\section{Radius scaling of surface-fed silicide growth in a three-node model}

\subsection*{Premises and conventions}

A Ni$_2$Si segment of length $L(t)$ grows along a Si nanowire from a nickel source at $z=0$. The silicide core is a cylinder whose radius $R$ equals that of the nanowire, and its growth front at $z=L$ is planar. Nickel reaches the front through a surface layer of thickness $\delta$ around the core, and no nickel flows through the core. The layer has diffusivity $D_s$ and a concentration that is uniform across its thickness. Concentrations count nickel atoms per volume of the layer, and $N$ counts nickel atoms per volume of silicide.

The source holds the concentration $C_0$ and the front holds $C_2$. Their difference $\Delta C=C_0-C_2>0$ depends on neither $L$ nor $R$. All arriving nickel is built into new silicide, and $L(0)=0$. Growth is quasi-steady: at each length $L$, the flow into every part of the layer equals the flow out of it.

\subsection*{Three nodes, one unknown}

Place one node at the source, one at $z=L/2$ and one at the front. The single unknown is the middle concentration $C_1$. Each link has length $L/2$ and the cross-section of the layer,
\begin{equation}
A=\pi\left[(R+\delta)^2-R^2\right]=2\pi R\delta\left(1+\frac{\delta}{2R}\right).
\label{eq:area}
\end{equation}
Equal flows through the two links require
\begin{equation}
\frac{AD_s(C_0-C_1)}{L/2}=\frac{AD_s(C_1-C_2)}{L/2},
\qquad\text{so}\qquad C_1=\frac{C_0+C_2}{2}.
\label{eq:middle}
\end{equation}
The number of nickel atoms that reach the front per unit time is therefore
\begin{equation}
I=\frac{AD_s\,\Delta C}{L}.
\label{eq:flow}
\end{equation}

An advance $dL$ of the front takes up $N\pi R^2\,dL$ nickel atoms. Hence
\begin{equation}
N\pi R^2\frac{dL}{dt}=\frac{AD_s\,\Delta C}{L}.
\label{eq:growth}
\end{equation}
Multiplication by $L$ and integration from $L(0)=0$ give $N\pi R^2L^2/2=AD_s\,\Delta C\,t$. With Eq.~\eqref{eq:area} this becomes
\begin{equation}
L^2=\frac{4\delta D_s\,\Delta C\,t}{NR}\left(1+\frac{\delta}{2R}\right).
\label{eq:closed}
\end{equation}

\subsection*{Comparison with the general statement}

In the continuous layer, quasi-steady diffusion obeys $\partial^2C/\partial z^2=0$. Its solution is $C(z)=C_0-\Delta C\,z/L$, which passes through $C_1$ at $z=L/2$. The flow $-AD_s\,\partial C/\partial z$ equals Eq.~\eqref{eq:flow}, so the three-node model and the continuous layer share the growth law \eqref{eq:closed}. A chain of $M$ equal links gives the same flow, because each link carries the drop $\Delta C/M$ over the length $L/M$.

For $\delta\ll R$ the bracket in Eq.~\eqref{eq:closed} tends to 1, and to leading order in $\delta/R$
\begin{equation}
L^2=\frac{4\delta D_s\,\Delta C\,t}{NR},\qquad L\propto R^{-1/2},
\label{eq:thin}
\end{equation}
where the proportionality holds at fixed $\delta$, $D_s$, $\Delta C$, $N$ and $t$. The supply cross-section grows as $R$, while the nickel demand per unit length grows as $R^2$. Their ratio gives $L^2\propto 1/R$.

At finite $\delta/R$ the local exponent follows from Eq.~\eqref{eq:closed}:
\begin{equation}
p\equiv-\frac{d\ln L}{d\ln R}=\frac{R+\delta}{2R+\delta},
\label{eq:exponent}
\end{equation}
which tends to $1/2$ as $\delta/R\to0$.

\subsection*{Numbers for the model wire}

The model takes the assumed values $\delta=$ 1 nm, $D_s=$ 50000 nm$^2$/s, $\Delta C=$ 1 nm$^{-3}$ and $N=$ 60 nm$^{-3}$. The growth time is 1200 s. The wire of radius 40 nm is compared with one of radius 10 nm:

\begin{center}
\begin{tabular}{lcc}
\hline
Radius $R$ (nm) & 10 & 40 \\
$L$ from Eq.~\eqref{eq:thin} (nm) & 632 & 316 \\
$L$ from Eq.~\eqref{eq:closed} (nm) & 648 & 318 \\
Exponent $p$ from Eq.~\eqref{eq:exponent} & 0.524 & 0.506 \\
\hline
\end{tabular}
\end{center}

The thin-layer law makes the narrower wire's silicide longer by the factor 2.000. With the full annular cross-section the factor is 2.037.

The silicide length $L$ after 1200 s is plotted against the wire radius $R$ on logarithmic axes, from Eq.~\eqref{eq:closed} and from its thin-layer limit, Eq.~\eqref{eq:thin}, with $\delta=$ 1 nm, $D_s=$ 50000 nm$^2$/s, $\Delta C=$ 1 nm$^{-3}$ and $N=$ 60 nm$^{-3}$ held fixed. The two curves nearly coincide for wide wires, and the full result rises above the straight line of the thin-layer law as $R$ decreases towards $\delta$.

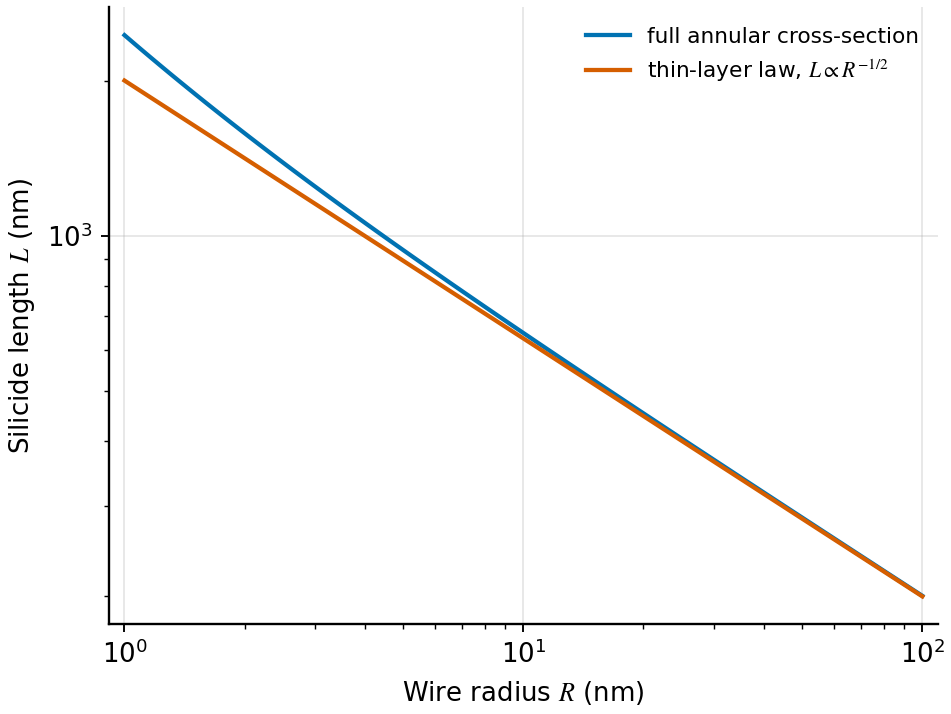

The quasi-steady premise can be checked within the same model. Let the front concentration be $C_2=0$, a further assumption. The linear profile then stores $S=A\,\Delta C\,L/2$ nickel atoms in the layer. The rate of storage, divided by the rate of uptake at the front, is
\begin{equation}
\eta=\frac{dS/dt}{N\pi R^2\,dL/dt}=\frac{A\,\Delta C}{2\pi R^2N}.
\label{eq:storage}
\end{equation}
This ratio is 0.0422\% for the wider wire and 0.175\% for the narrower one. In both wires the storage that the steady balance omits is thus less than one hundredth of the nickel uptake.